## Premises and conventions

A metal strip of width $w$, thickness $t$ and conductivity $\sigma$ is one turn of a planar spiral. It carries the current $I$ in a magnetic field produced by the other turns. The derivation finds how that field raises the resistance of the turn when the frequency is low enough for the eddy currents to be weak, and it bounds the error of the resulting formula. The premises are these.

1. The turn is treated as a long straight strip along $z$. The coordinate $x$ runs across its width, $|x|\le a=w/2$, and $y$ is normal to its plane. All quantities are independent of $z$.
2. The current density $J$ points along $z$ and is uniform through the thickness. For the calculation of its magnetic field the strip is a sheet of surface current $tJ(x)$.
3. The medium has permeability $\mu_0$, and displacement currents are omitted.
4. The other turns produce a given field $B$ along $y$, uniform over the strip and proportional to the current, $B=bI$. The currents in the strip do not alter this given field.

Phasors are peak amplitudes with time factor $e^{j\omega t}$. In a transformer the field has a part from the other secondary turns, which carry $I$, and a part from the primary turns, which carry $I_p=\rho I$. With real coefficients $b_s$ and $b_p$ for the two parts,

$$b=b_s+\rho\,b_p .\tag{1}$$

The current ratio $\rho$ may be complex, and so may $b$. The resistance $R$ per unit length is defined by the power $p$ dissipated in the strip per unit length, $R=2p/|I|^2$, at a fixed current ratio. For direct current without eddy currents it is $R_{\rm dc}=1/(\sigma w t)$.

## The equation for the current density

The electric field is $E_z=-j\omega A_z-\partial_z\phi$. Since no current flows across the strip, $E_x=0$; with $A_x=0$ this makes $\phi$ independent of $x$. Since $E_z$ and $A_z$ are independent of $z$, $-\partial_z\phi$ is a constant $E_0$ over the strip.

The given field satisfies $B=-\partial_xA_z$, so its vector potential is $-Bx$, up to a constant that can be absorbed in $E_0$. A filament of the strip at $x'$ carries $tJ(x')\,dx'$ and contributes $-(\mu_0/2\pi)\,tJ(x')\ln(|x-x'|/a)\,dx'$ to $A_z$. Ohm's law $J=\sigma E_z$ therefore reads

$$J(x)=\sigma\left[E_0+j\omega Bx+\frac{j\omega\mu_0t}{2\pi}\int_{-a}^{a}J(x')\ln\frac{|x-x'|}{a}\,dx'\right].\tag{2}$$

The second term drives the eddy current of the given field. The integral contains the field of the strip's own current, including that of the eddy currents.

Let $u=x/a$ and $J=If/(wt)$, and define

$$q=\frac{\sigma\omega b\,t\,w^2}{2},\qquad m=\frac{\mu_0\sigma\omega\,t\,w}{2\pi},\qquad (Lf)(u)=\int_{-1}^{1}\ln|u-u'|\,f(u')\,du'.\tag{3}$$

Division of (2) by $I/(wt)$ gives

$$f=c+jqu+\frac{jm}{2}Lf,\qquad \langle f\rangle=1,\qquad \langle g\rangle\equiv\frac12\int_{-1}^{1}g\,du .\tag{4}$$

Here $c$ is a constant, and the condition $\langle f\rangle=1$ states that the total current is $I$. In terms of the skin depth $\delta=\sqrt{2/(\mu_0\sigma\omega)}$ the second parameter is $m=wt/(\pi\delta^2)$.

## Dissipation and its separation by parity

The dissipated power per unit length is

$$p=\frac{t}{2\sigma}\int_{-a}^{a}|J|^2dx=\frac{|I|^2}{2\sigma wt}\langle|f|^2\rangle,
\qquad\text{hence}\qquad \frac{R}{R_{\rm dc}}=\langle|f|^2\rangle.\tag{5}$$

The kernel $\ln|u-u'|$ is unchanged when $u$ and $u'$ both change sign, so $L$ maps even functions to even functions and odd functions to odd functions. Write $f=1+e+o$, where $e$ is even with $\langle e\rangle=0$ and $o$ is odd. Let $Q$ subtract the mean, $Qg=g-\langle g\rangle$. The odd part of (4), and its even part after subtraction of the mean, are

$$o=jqu+\frac{jm}{2}Lo,\qquad e=\frac{jm}{2}QL(1+e).\tag{6}$$

The products of $1$ with $e$ and $o$ average to zero, the first because $\langle e\rangle=0$ and the second by parity. The product of $e$ and $o$ is odd and also averages to zero. Thus

$$\frac{R}{R_{\rm dc}}=1+\langle|o|^2\rangle+\langle|e|^2\rangle .\tag{7}$$

The odd part is the response to the other turns, the proximity effect. The even part is the redistribution caused by the strip's own current, and it does not depend on $b$.

## Onset of the proximity effect

If the eddy currents are too weak to alter the field that drives them, the term $Lo$ in (6) is dropped and $o=jqu$. In the original variables the eddy current density is $j\sigma\omega Bx$: it has opposite signs at the two edges and carries no net current. Since $\langle u^2\rangle=1/3$, the proximity contribution is

$$P\equiv\frac{|q|^2}{3}=\frac{\sigma^2\omega^2|b|^2t^2w^4}{12}.\tag{8}$$

With the strip's own field also left out, $e=0$ and

$$\boxed{\;\frac{R}{R_{\rm dc}}=1+\frac{\sigma^2\omega^2|b|^2t^2w^4}{12}\;}\tag{9}$$

At fixed $b$ the increment grows as the square of the frequency and as the fourth power of the width. It reaches a chosen fraction $\eta$ at

$$f_\eta=\frac{\sqrt{12\,\eta}}{2\pi\,\sigma|b|\,t\,w^2}.\tag{10}$$

The next two sections determine what the two omitted effects can change.

## Reaction of the eddy currents

The kernel of $L$ is real, symmetric and square integrable. By the Hilbert–Schmidt theorem the odd functions have an orthonormal basis $\psi_n$, with respect to $\langle gh\rangle$, of eigenfunctions of $L$ with real eigenvalues $\lambda_n$. Expand $u=\sum_nc_n\psi_n$ with real $c_n$. The odd equation in (6) then has the solution

$$o=jq\sum_n\frac{c_n\psi_n}{1-jm\lambda_n/2},\qquad
\langle|o|^2\rangle=|q|^2\sum_n\frac{c_n^2}{1+m^2\lambda_n^2/4}.\tag{11}$$

For $y\ge0$ the inequalities $1-y\le1/(1+y)\le1$ hold. Together with $\sum c_n^2=\langle u^2\rangle=1/3$ and $\sum\lambda_n^2c_n^2=\langle(Lu)^2\rangle$ they give

$$P(1-\kappa m^2)\le\langle|o|^2\rangle\le P,\qquad \kappa=\frac34\langle(Lu)^2\rangle .\tag{12}$$

To find $Lu$, integrate by parts with $(u'^2-1)/2$ as the antiderivative of $u'$. The boundary terms vanish, and with a principal-value integral

$$Lu=-\frac12\,{\rm PV}\!\!\int_{-1}^{1}\frac{u'^2-1}{u'-u}\,du'
=-\left[u+(1-u^2)\,{\rm artanh}\,u\right],\tag{13}$$

because $(u'^2-1)/(u'-u)=u'+u+(u^2-1)/(u'-u)$ and ${\rm PV}\!\int_{-1}^{1}du'/(u'-u)=-2\,{\rm artanh}\,u$.

The square of (13) is even, so its mean is the integral from 0 to 1. It has three parts. The first is $\int_0^1u^2du=1/3$. The second follows by parts:

$$2\int_0^1u(1-u^2)\,{\rm artanh}\,u\,du=\frac12\int_0^1(1-u^2)\,du=\frac13 .$$

In the third, put $u=\tanh s$, which gives $S_6$ in the notation $S_n=\int_0^\infty s^2\,{\rm sech}^ns\,ds$. Integration by parts gives

$$S_2=\int_0^\infty2s(1-\tanh s)\,ds=\int_0^\infty\frac{v\,dv}{e^v+1}=\frac{\pi^2}{12}.$$

The identity $({\rm sech}^ns)''=n^2\,{\rm sech}^ns-n(n+1)\,{\rm sech}^{n+2}s$, multiplied by $s^2$ and integrated, gives

$$n(n+1)S_{n+2}=n^2S_n-2\int_0^\infty{\rm sech}^ns\,ds .$$

The integrals on the right are 1 for $n=2$ and $2/3$ for $n=4$. Hence $S_4=\pi^2/18-1/3$ and $S_6=2\pi^2/45-1/3$. The sum of the three parts is $\langle(Lu)^2\rangle=1/3+2\pi^2/45$, and

$$\kappa=\frac14+\frac{\pi^2}{30}.\tag{14}$$

The reaction of the eddy currents therefore lowers the proximity loss, by at most the fraction $\kappa m^2$. This gives the premise of weak eddy currents a definite measure: $\kappa m^2\ll1$.

## The strip's own field

On even functions of zero mean, $QLQ$ is again real, symmetric and of Hilbert–Schmidt type. Expansion of $QL1$ in its eigenfunctions, with coefficients $d_n$ and eigenvalues $\nu_n$, turns the even equation in (6) into

$$\langle|e|^2\rangle=\frac{m^2}{4}\sum_n\frac{d_n^2}{1+m^2\nu_n^2/4}\le\frac{m^2}{4}\langle(QL1)^2\rangle\equiv s_0m^2 .\tag{15}$$

Direct integration gives

$$L1=(1+u)\ln(1+u)+(1-u)\ln(1-u)-2 .$$

With $v=(1+u)/2$ this equals a constant plus $2H$, where $H=v\ln v+(1-v)\ln(1-v)$, and the mean becomes an integral over $0<v<1$. Thus $s_0=\langle H^2\rangle-\langle H\rangle^2$.

The mean is $\langle H\rangle=2\int_0^1v\ln v\,dv=-1/2$. The mean square needs two integrals. The first is $\int_0^1v^2\ln^2v\,dv=2/27$. The second is a mixed derivative of the beta function ${\rm B}(\alpha,\beta)$ at $\alpha=\beta=2$. With the digamma function $\Psi$ it is

$$\int_0^1v(1-v)\ln v\,\ln(1-v)\,dv=\frac16\left\{[\Psi(2)-\Psi(4)]^2-\Psi'(4)\right\}=\frac{37}{108}-\frac{\pi^2}{36},$$

where $\Psi(2)-\Psi(4)=-5/6$ and $\Psi'(4)=\pi^2/6-49/36$ were used. Twice the sum of the two integrals is $\langle H^2\rangle=5/6-\pi^2/18$, so

$$s_0=\frac{7}{12}-\frac{\pi^2}{18}.\tag{16}$$

## Result with its bounds

Equations (7), (12) and (15) combine to

$$1+P(1-\kappa m^2)\;\le\;\frac{R}{R_{\rm dc}}\;\le\;1+P+s_0m^2 .\tag{17}$$

At fixed $b$, both $P$ and $s_0m^2$ are proportional to $\omega^2$. The denominators in (11) and (15) change the loss from order $\omega^4$ onward. The complete increment at order $\omega^2$ is therefore $P+s_0m^2$, of which (9) keeps the part due to the other turns. The ratio of the two parts is

$$\frac{P}{s_0m^2}=\frac{\pi^2|b|^2w^2}{3s_0\mu_0^2}.\tag{18}$$

It does not contain the frequency, the conductivity or the thickness. Lowering the frequency thus makes the reaction of the eddy currents small relative to $P$, but leaves the relative weight of the own-field term unchanged. That term is small beside $P$ if $|b|w/\mu_0\gg\sqrt{3s_0}/\pi$.

## Illustration: a secondary turn at 5 GHz

Consider a model secondary turn of an interleaved transformer. Its assumed parameters are a width of 4 µm, a thickness of 0.5 µm and a conductivity of 4.0 × 10⁷ S/m. The assumed field coefficients are $b_s=$ 0.03 T/A for the other secondary turns and $b_p=$ 0.06 T/A for the primary turns. The assumed current ratio $\rho$ has real part −1.2 and imaginary part 1.0.

Equation (1) gives $|b|=$ 0.0732 T/A. The remaining quantities follow from the equations named in the table.

| Quantity | Source | Value |
|---|---|---|
| $R_{\rm dc}$ | definition | 12.5 Ω/mm |
| $m$ | (3) | 0.503 |
| Proximity term $P$ | (8) | 0.0452 |
| Largest fractional reduction $\kappa m^2$ | (12), (14) | 0.146 |
| Own-field term $s_0m^2$ | (15), (16) | 0.00885 |

The onset formula (9) gives $R/R_{\rm dc}=$ 1.045. The bounds (17) place the ratio between 1.039 and 1.054. As a check, equation (4) can be solved with $f$ constant on each of 20 equal segments and the equation imposed at their midpoints; this gives 1.048, which lies within the bounds.

How well does the onset formula (9) hold for this turn as the frequency rises? The plot compares it with the bounds (17) and the 20-segment solution of (4), with the dimensions and conductivity of the model turn and $|b|$ held at 0.0732 T/A. The numerical solution stays close to the onset formula up to the 5 GHz of the example and falls visibly below it towards the upper end of the range, while the bounds move apart.

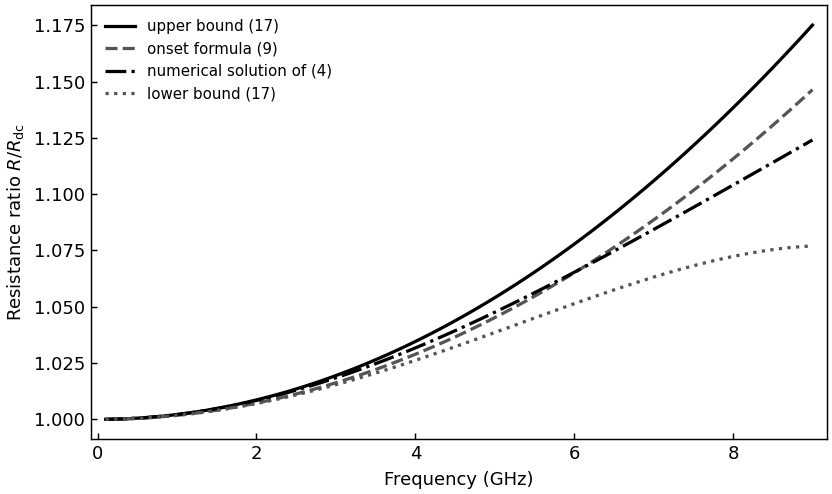

With $b$ held at the same value, (10) puts the frequency at which the proximity term reaches $\eta=$ 0.01 at 2.35 GHz. For this model turn the proximity term exceeds the own-field term by the factor 5.11.